# Partial-reset resistance curve of a heater-dominated mushroom cell

## Result

A hemispherical heater contact of radius $a$ touches a crystalline phase-change layer. A programming pulse of current $I$ releases heat in the heater, and this heat flows out through the layer. The melt is then quenched into an amorphous shell around the contact. The shell has the resistance

$$
R(I)=\begin{cases}0, & I\le I_m,\\[4pt] R_\infty\left[1-\left(\dfrac{I_m}{I}\right)^2\right], & I>I_m,\end{cases}
\qquad R_\infty=\frac{\rho_a}{2\pi a},
$$

with the melting threshold

$$
I_m=\sqrt{\frac{2\pi aK}{R_h}},\qquad K=\int_{T_0}^{T_m}k(T)\,dT .
$$

Here $\rho_a$ is the amorphous resistivity, $R_h$ the heater resistance, $k(T)$ the thermal conductivity of the crystalline layer, $T_m$ its melting temperature and $T_0<T_m$ the temperature far from the contact. For constant $k$, $K=k(T_m-T_0)$.

Five consequences are proved below.

1. **Saturation.** $R$ rises strictly with $I$ above $I_m$ and tends to $R_\infty$, the full spreading resistance of a hemispherical contact to an amorphous half-space.
2. **Start of the curve.** With $\delta=I/I_m-1>0$,
$$R=2R_\infty\delta-R_\infty\frac{\delta^2(3+2\delta)}{(1+\delta)^2}.$$
3. **Relative sensitivity.** For $I>I_m$,
$$\frac{d\ln R}{d\ln I}=\frac{2}{(I/I_m)^2-1}.$$
4. **Resistance of the whole cell.** If the crystalline layer has resistivity $\rho_c$ and $R_c=\rho_c/(2\pi a)$, a read measurement through heater and layer gives, for $I>I_m$,
$$R_{\text{cell}}=R_h+R_c+(R_\infty-R_c)\left[1-\left(\frac{I_m}{I}\right)^2\right].$$
5. **Finite layer.** If a concentric hemisphere of radius $b>a$ is both heat sink at $T_0$ and return electrode, the same curve holds with $1/a$ replaced by $1/a-1/b$ in $R_\infty$ and with $a$ replaced by $(1/a-1/b)^{-1}$ in $I_m$.

## Premises and conventions

- **Geometry.** The radius $r$ is measured from the centre of the contact. The layer fills the half-space outside the hemisphere $r=a$. The base plane beside the contact passes neither heat nor charge.
- **Heat source.** The heater releases the power $P=I^2R_h$, with $R_h$ independent of current and temperature. All of this power enters the layer, spread uniformly over the contact. Joule heat inside the layer is set to zero; this is the meaning of "heater-dominated".
- **Heat transport.** The pulse lasts until the temperature is steady. Heat moves by conduction, and $T\to T_0$ as $r\to\infty$. The conductivity $k(T)$ of the crystal is positive and continuous on $[T_0,T_m]$. The melt has a conductivity $k_l(T)$ that stays above some positive constant.
- **Melting.** The layer is crystalline before the pulse. In the steady state it is solid where $T<T_m$ and liquid where $T>T_m$, and $T$ is continuous across the front.
- **Quench.** All material molten at the end of the pulse becomes amorphous. The rest stays crystalline, and the boundary between the two keeps its place.
- **Reading.** The read current changes no phase. Conduction is ohmic with uniform resistivity in each phase. The contact surface is an equipotential, the return electrode lies at infinity, and the interfaces add no resistance.

## Proof

### Step 1: heat flow through a hemisphere

The uniform flux at the contact and the uniform distant temperature admit a temperature that depends on $r$ alone. Its heat flux is radial, hence parallel to the base plane, so the condition of no heat flow through that plane is met.

In the steady state no region stores heat. A stationary melting front converts no material and therefore absorbs no latent heat. Since the layer contains no heat source, the same power $P$ crosses each hemisphere of area $2\pi r^2$:

$$
-2\pi r^2\,\kappa(T)\,\frac{dT}{dr}=P, \tag{1}
$$

where $\kappa=k$ in the solid and $\kappa=k_l$ in the melt. Both conductivities are positive, so $T$ decreases strictly with $r$ for $P>0$.

### Step 2: the threshold

Suppose that the whole layer is solid. Dividing (1) by $2\pi r^2$ and integrating from $r=a$ to infinity gives

$$
\int_{T_0}^{T(a)}k(T)\,dT=\frac{P}{2\pi}\int_a^\infty\frac{dr}{r^2}=\frac{P}{2\pi a}.
$$

The hottest point of the layer is at $r=a$. A wholly solid layer therefore requires $T(a)\le T_m$. Because $k>0$, this is the same as $P/(2\pi a)\le K$, or

$$
P\le P_m,\qquad P_m=2\pi aK. \tag{2}
$$

Setting $P_m=I_m^2R_h$ gives the stated $I_m$. For $I\le I_m$ there is no molten volume, and thus no amorphous shell and $R=0$.

### Step 3: the radius of the melt

Let $I>I_m$, so that $P>P_m$. By Step 2 the layer cannot be wholly solid, and $T(a)>T_m$. The temperature falls continuously and strictly from $T(a)$ towards $T_0<T_m$. It therefore equals $T_m$ at one radius $r_m>a$, and the melt fills $a<r<r_m$.

Outside $r_m$ the layer is solid. Integrating (1) from $r_m$ to infinity gives

$$
K=\int_{T_0}^{T_m}k(T)\,dT=\frac{P}{2\pi r_m}.
$$

With (2) and $P=I^2R_h$ this becomes

$$
r_m=\frac{P}{2\pi K}=a\,\frac{P}{P_m}=a\left(\frac{I}{I_m}\right)^2. \tag{3}
$$

The conductivity of the melt does not enter (3). It fixes the temperature inside the melt through

$$
\int_{T_m}^{T(r)}k_l(T')\,dT'=\frac{P}{2\pi}\left(\frac1r-\frac1{r_m}\right),\qquad a\le r\le r_m .
$$

Since $k_l$ stays above a positive constant, the left side grows without bound with $T(r)$. A finite temperature therefore solves this equation at each $r$, and the assumed steady state exists.

### Step 4: the resistance of the quenched shell

After the quench the amorphous material fills $a<r<r_m$. A read current $i$ spreads radially, because the contact is an equipotential and the resistivity depends on $r$ alone. Its density is $i/(2\pi r^2)$, and the field in the shell is $\rho_a i/(2\pi r^2)$. The voltage across the shell, divided by $i$, is

$$
R=\int_a^{r_m}\frac{\rho_a}{2\pi r^2}\,dr=\frac{\rho_a}{2\pi}\left(\frac1a-\frac1{r_m}\right). \tag{4}
$$

### Step 5: the resistance curve

Equation (3) gives $1/r_m=(1/a)(I_m/I)^2$. Inserting this into (4) yields

$$
R=\frac{\rho_a}{2\pi a}\left[1-\left(\frac{I_m}{I}\right)^2\right],\qquad I>I_m,
$$

which is the stated result. $\blacksquare$

## Proof of the consequences

**Saturation.** The derivative $dR/dI=2R_\infty I_m^2/I^3$ is positive, so $R$ rises strictly. As $I\to\infty$, $(I_m/I)^2\to0$ and $R\to R_\infty$. Equation (4) with $r_m\to\infty$ gives the same value, which identifies $R_\infty$ as the resistance of an amorphous half-space outside the contact.

**Start of the curve.** With $I/I_m=1+\delta$,

$$
\frac{R}{R_\infty}=1-\frac1{(1+\delta)^2}=\frac{2\delta+\delta^2}{(1+\delta)^2}.
$$

Subtracting this from $2\delta$ gives

$$
2\delta-\frac{R}{R_\infty}=\frac{2\delta(1+\delta)^2-2\delta-\delta^2}{(1+\delta)^2}=\frac{\delta^2(3+2\delta)}{(1+\delta)^2}.
$$

The right side is positive for $\delta>0$. The tangent $2R_\infty\delta$ at threshold thus lies above the curve.

**Relative sensitivity.** Put $x=I/I_m$. Then $R=R_\infty(1-x^{-2})$ and $x\,dR/dx=2R_\infty x^{-2}$. Their ratio is

$$
\frac{d\ln R}{d\ln I}=\frac{2x^{-2}}{1-x^{-2}}=\frac2{x^2-1}.
$$

It grows without bound as $I$ approaches $I_m$ from above. A given small relative error in current therefore causes a larger relative error in shell resistance the closer the pulse is to threshold.

**Resistance of the whole cell.** The read current passes through the heater, the amorphous shell and the crystalline exterior in series. The exterior contributes

$$
\int_{r_m}^{\infty}\frac{\rho_c}{2\pi r^2}\,dr=\frac{\rho_c}{2\pi r_m}=R_c\left(\frac{I_m}{I}\right)^2 .
$$

Adding $R_h$ and $R$, and writing $(I_m/I)^2=1-[1-(I_m/I)^2]$ in the exterior term, gives the stated $R_{\text{cell}}$.

**Finite layer.** With $T=T_0$ at $r=b$, the integrals of Steps 2 and 3 end at $b$. They give

$$
K=\frac{P_m}{2\pi}\left(\frac1a-\frac1b\right),\qquad
K=\frac{P}{2\pi}\left(\frac1{r_m}-\frac1b\right).
$$

The first equation gives the stated replacement in $I_m$. Equating the two gives $1/r_m-1/b=(P_m/P)(1/a-1/b)$. Equation (4) still describes the shell, and

$$
R=\frac{\rho_a}{2\pi}\left[\left(\frac1a-\frac1b\right)-\left(\frac1{r_m}-\frac1b\right)\right]
=\frac{\rho_a}{2\pi}\left(\frac1a-\frac1b\right)\left[1-\left(\frac{I_m}{I}\right)^2\right].
$$

## Numerical illustration: a pulse just above threshold

The model cell has the arrangement of a Ge$_2$Sb$_2$Te$_5$ layer on a TiN heater. Its material and heater parameters are assumed, so the results belong to the model and not to these compounds. The layer is unbounded and its crystalline conductivity is constant.

| Quantity | Value | Status |
|---|---:|---|
| Contact radius $a$ | 20 nm | given |
| Distant temperature $T_0$ | 300 K | given |
| Pulse current $I$ | 0.15 mA | given |
| Melting temperature $T_m$ | 900 K | assumed |
| Thermal conductivity $k$ | 0.5 W/(m K) | assumed |
| Heater resistance $R_h$ | 2 kΩ | assumed |
| Amorphous resistivity $\rho_a$ | 0.1 Ω m | assumed |
| Crystalline resistivity $\rho_c$ | 5 × 10⁻⁶ Ω m | assumed |

**Threshold.** The conductivity integral is $K=k(T_m-T_0)=$ 300 W/m. Equation (2) gives $P_m=$ 3.77 × 10⁻⁵ W, and hence $I_m=$ 0.137 mA. The pulse is above threshold, with $I/I_m=$ 1.093.

**Shell.** Equation (3) gives $r_m=$ 23.9 nm. The amorphous shell is 3.87 nm thick.

**Resistance.** The saturation value is $R_\infty=$ 796 kΩ. The pulse reaches the fraction $1-(I_m/I)^2=$ 0.162 of it:

$$R=R_\infty\left[1-\left(\frac{I_m}{I}\right)^2\right],$$

which equals **129 kΩ**. The tangent at threshold would give the larger value 147 kΩ.

The shell resistance $R$ is plotted against the pulse current $I$, with $a=$ 20 nm, $R_h=$ 2 kΩ and the other parameters of the table held fixed. It is zero up to $I_m$, rises from there with a kink, and flattens towards $R_\infty$. The example pulse lies on the steep part of the curve just above threshold.

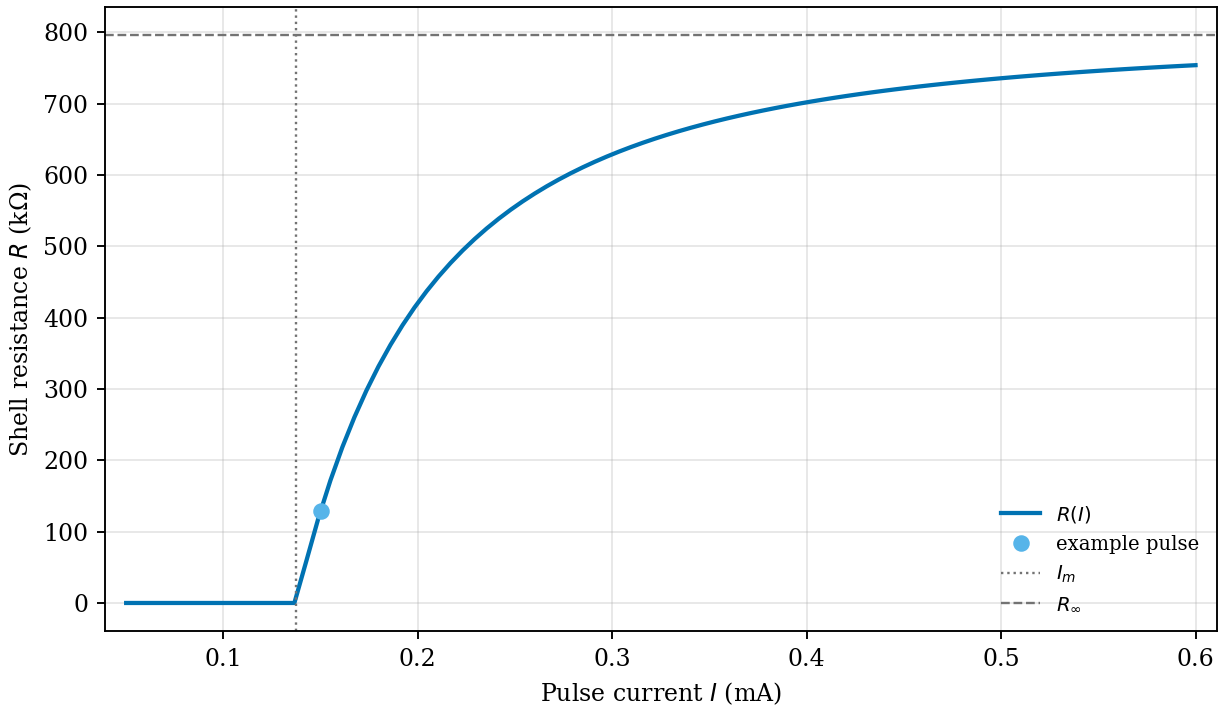

**Whole cell.** The crystalline spreading resistance is $R_c=$ 0.0398 kΩ. The pulse raises the read resistance from $R_h+R_c=$ 2.04 kΩ to $R_{\text{cell}}=$ 131 kΩ. At equal current, the wholly crystalline layer would release 0.0199 times the heater power, which is the size of the source set to zero in that state.

**Sensitivity.** At this current $d\ln R/d\ln I=$ 10.3. To first order, a relative change in pulse current is multiplied by this factor in the shell resistance.